Compressive stiffness of a stacked polishing pad: how do the layers combine?

My polishing pad has two layers bonded together: 1.3 mm of hard polyurethane on top of 1.3 mm of impregnated felt, with the felt glued to a rigid platen. The pad is very wide compared with its thickness, and a uniform pressure acts on its top face. Suppose I know Young's modulus E and Poisson's ratio ν of each layer. What single modulus describes the through-thickness compression of the stack, and under what condition does the subpad take most of that compression? Please derive it from the equations of elasticity, so that I can see whether E or some other modulus belongs in the formula.

ANSWER

The layers add like springs in series, and the modulus that belongs to each layer is its confined modulus M, the ratio of normal stress to normal strain when sideways strain is zero. For layers of thickness hᵢ,

    M_eff = (Σ hᵢ) / (Σ hᵢ/Mᵢ),   Mᵢ = Eᵢ(1 − νᵢ) / [(1 + νᵢ)(1 − 2νᵢ)].

In a two-layer pad the subpad takes more than half of the compression exactly when its ratio h/M is the larger one. The derivation follows for any number N of layers.

Premises and conventions

The z axis points upward from the platen at z = 0. Layers are numbered from the platen upward, so in the two-layer pad layer 1 is the subpad and layer 2 is the hard layer. The total thickness is H = Σ hᵢ. Tensile stress and extensional strain are positive. The displacement has components (u, v, w) along (x, y, z), counted from the pad's state before the pressure is applied.

(a) Each layer is a homogeneous, isotropic, linearly elastic solid with Eᵢ > 0 and −1 < νᵢ < 1/2, and the strains are small.

(b) The pad is in static equilibrium. Its weight is the same before and after loading, so by linearity it drops out of the equations for the added stress and displacement.

(c) "Laterally wide" means that the layers are treated as unbounded in x and y, and that u, v and w depend on z alone.

(d) The bottom face is bonded to the rigid platen, so u = v = w = 0 at z = 0. At each interface the bond has zero thickness and makes all three displacement components continuous.

(e) The top face carries a uniform pressure p and no shear traction: σ_zz = −p and σ_xz = σ_yz = 0 at z = H.

Step 1: the strains

By premise (c) all derivatives with respect to x and y vanish. The small-strain definitions then give

    ε_xx = ε_yy = ε_xy = 0,
    ε_xz = u′/2,  ε_yz = v′/2,  ε_zz = w′,

where the prime means d/dz. A layer therefore cannot widen when it is squeezed.

Step 2: the stresses that pass through the stack

Within a layer the strains depend on z alone, and by Hooke's law so do the stresses. The three equilibrium equations reduce to

    dσ_xz/dz = 0,  dσ_yz/dz = 0,  dσ_zz/dz = 0.

Each of these stresses is constant within a layer. Together they form the traction on a horizontal plane, and force balance on a thin slice around an interface makes that traction continuous. Each constant is therefore the same in all layers, and premise (e) fixes its value:

    σ_xz = σ_yz = 0,  σ_zz = −p  for 0 < z < H.   (1)

This is the series property: every layer carries the same normal stress.

Step 3: no sideways displacement

In layer i the shear modulus is Gᵢ = Eᵢ/[2(1 + νᵢ)], which is positive by premise (a). Hooke's law for shear reads σ_xz = Gᵢu′ and σ_yz = Gᵢv′. With (1) this gives u′ = v′ = 0 in each layer. Since u and v are continuous and vanish at the platen, they vanish throughout the stack. What remains is the vertical displacement w(z).

Step 4: the confined modulus of one layer

The layer index is dropped in this step. Hooke's law for the normal components is

    E ε_xx = σ_xx − ν(σ_yy + σ_zz),
    E ε_yy = σ_yy − ν(σ_xx + σ_zz),
    E ε_zz = σ_zz − ν(σ_xx + σ_yy).

The first two left-hand sides are zero by step 1. Subtracting the second line from the first gives

    (1 + ν)(σ_xx − σ_yy) = 0.

Because 1 + ν > 0, the two lateral stresses are equal. Calling their common value s, the first line becomes s = ν(s + σ_zz), so

    s = σ_zz ν/(1 − ν).   (2)

For ν > 0 and p > 0 this is a compressive stress, with which the surrounding material stops the layer from widening. Inserting (2) in the third line gives

    E ε_zz = σ_zz [1 − 2ν²/(1 − ν)]
           = σ_zz (1 − ν − 2ν²)/(1 − ν)
           = σ_zz (1 + ν)(1 − 2ν)/(1 − ν).

Hence σ_zz = M ε_zz with

    M = E(1 − ν) / [(1 + ν)(1 − 2ν)].   (3)

All factors are positive under premise (a), so M > 0.

The lateral stress (2) depends on ν and therefore jumps at an interface between layers of different ν. This is compatible with equilibrium, because σ_xx and σ_yy are not part of the traction on a horizontal plane.

Step 5: adding the layers

From (1) and (3), layer i has the uniform strain

    w′ = −p/Mᵢ.

Let M(z) be the function equal to Mᵢ inside layer i. Since w is continuous and w(0) = 0, integration over the whole thickness gives

    w(H) = −p ∫₀ᴴ dz/M(z) = −p Σ hᵢ/Mᵢ.

The compression of the stack is δ = −w(H), so

    δ = p Σ hᵢ/Mᵢ.   (4)

The effective modulus is defined as that of a single uniform layer of thickness H with the same compression under the same pressure: p = M_eff δ/H. Inserting (4) gives

    M_eff = H / Σ(hᵢ/Mᵢ) = (Σ hᵢ) / (Σ hᵢ/Mᵢ).   (5)

This is the series law. In terms of stiffness per unit area, k = p/δ and kᵢ = Mᵢ/hᵢ, it reads 1/k = Σ 1/kᵢ.

An energy check

Raising the pressure slowly from zero to p does the work pδ/2 per unit area. The lateral stresses contribute nothing to the stored energy, because the lateral strains are zero. The energy per unit volume in layer i is therefore σ_zz ε_zz/2 = p²/(2Mᵢ), and the energy per unit area of the stack is Σ hᵢp²/(2Mᵢ). Equating work and stored energy and dividing by p/2 returns (4).

Which layer takes the compression?

Layer i shortens by phᵢ/Mᵢ. Its share of the total is

    fᵢ = (hᵢ/Mᵢ) / Σⱼ(hⱼ/Mⱼ).   (6)

For two layers, f₁ > 1/2 is equivalent to

    h₁/M₁ > h₂/M₂.

With equal thicknesses the condition is M₁ < M₂.

The same share tells how strongly each layer controls the stack. Taking the logarithm of (5) and differentiating at fixed thicknesses gives

    ∂ln M_eff/∂ln Mᵢ = fᵢ.

To first order, a relative change in Mᵢ thus changes M_eff by fᵢ times that relative change.

There is also a ceiling. Every term in the sum of (5) is positive, so for two layers Σ hᵢ/Mᵢ > h₁/M₁ and

    M_eff < M₁H/h₁.   (7)

However stiff the top layer is made, the stack cannot exceed the value set by the subpad.

Why a low Young's modulus is not enough

Equation (3) can be rewritten as

    M/E = 1 + 2ν²/[(1 + ν)(1 − 2ν)].

So M ≥ E, with equality at ν = 0. The derivative is

    d(M/E)/dν = 2ν(2 − ν)/[(1 + ν)²(1 − 2ν)²],

which is positive for 0 < ν < 1/2. In that range M/E rises steadily from 1, and it grows without bound as ν approaches 1/2, because (1 − 2ν)M/E tends to 1/3. A subpad with a small E can therefore have a large M if its Poisson's ratio is close enough to 1/2.

For equal thicknesses the crossover can be found explicitly. Let q = M₂/E₁ and take q > 1. The two layers share the compression equally when M₁ = M₂, that is, when

    1 − ν₁ = q(1 − ν₁ − 2ν₁²),
    2qν₁² + (q − 1)ν₁ − (q − 1) = 0.

The product of the two roots is negative, so there is one positive root:

    ν* = {√[(q − 1)(9q − 1)] − (q − 1)} / (4q).   (8)

Since M₁/E₁ rises from 1 without bound on 0 ≤ ν₁ < 1/2, this root lies below 1/2. For 0 ≤ ν₁ < ν* the subpad takes more than half of the compression, and for ν* < ν₁ < 1/2 the hard layer does.

What changes if the layers can slip

Replace the bonds by frictionless contacts, including the one at the platen, and leave the side faces free of stress. A uniform state with σ_xx = σ_yy = 0 and σ_zz = −p then satisfies equilibrium, and Hooke's law gives ε_zz = −p/Eᵢ. The compression becomes

    δ_slip = p Σ hᵢ/Eᵢ.   (9)

Because Mᵢ ≥ Eᵢ, the bonded wide stack compresses no more than the slipping one. Young's modulus belongs to this second problem, and the confined modulus to yours.

Numbers for the two-layer pad

Take h₁ = 1.3 mm, h₂ = 1.3 mm and an applied pressure p = 20 kPa. The elastic constants below are assumed values for a model pad, so the results belong to that model:

    subpad:      E₁ = 10 MPa,  ν₁ = 0.2
    hard layer:  E₂ = 300 MPa,  ν₂ = 0.4

Equation (3) gives the confined moduli

    M₁ = 11.1 MPa,
    M₂ = 643 MPa.

The total thickness is H = 2.60 mm, and the series law (5) gives

    M_eff = 21.8 MPa.

The ceiling (7) is 22.2 MPa for this subpad, which bounds what any stiffening of the hard layer could achieve.

The compression of each layer is phᵢ/Mᵢ:

    subpad:      2.34 µm
    hard layer:  0.0404 µm
    total:       δ = 2.38 µm

The subpad's share is f₁ = 98.3 %, and the hard layer's is f₂ = 1.70 %. The corresponding compressive strains are 0.180 % in the subpad and 0.00311 % in the hard layer.

By (2), the lateral compressive stress is 5 kPa in the subpad and 13.3 kPa in the hard layer, while both carry the same vertical pressure of 20 kPa.

With frictionless contacts and free sides, (9) would give δ_slip = 2.69 µm instead.

Finally, (8) puts the crossover at ν* = 0.4974. The assumed ν₁ = 0.2 lies below it, so the subpad takes more than half of the compression in this model pad. With the same E₁ but a Poisson's ratio between ν* and 1/2, the hard layer would take the larger part.

How close to 1/2 must the subpad's Poisson's ratio come before the hard layer takes most of the compression? The plot shows both shares against 1/2 − ν₁, with E₁ = 10 MPa, E₂ = 300 MPa, ν₂ = 0.4 and h₁ = h₂ = 1.3 mm held fixed. The curves cross at 1/2 − ν₁ = 0.0026: to the right of this point the subpad has the larger share, and to the left the hard layer does.

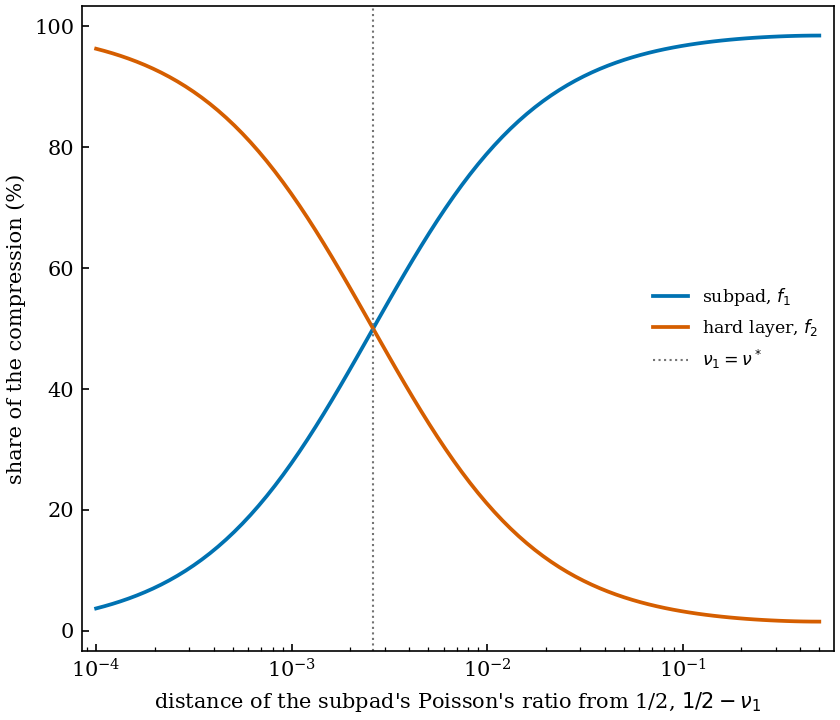

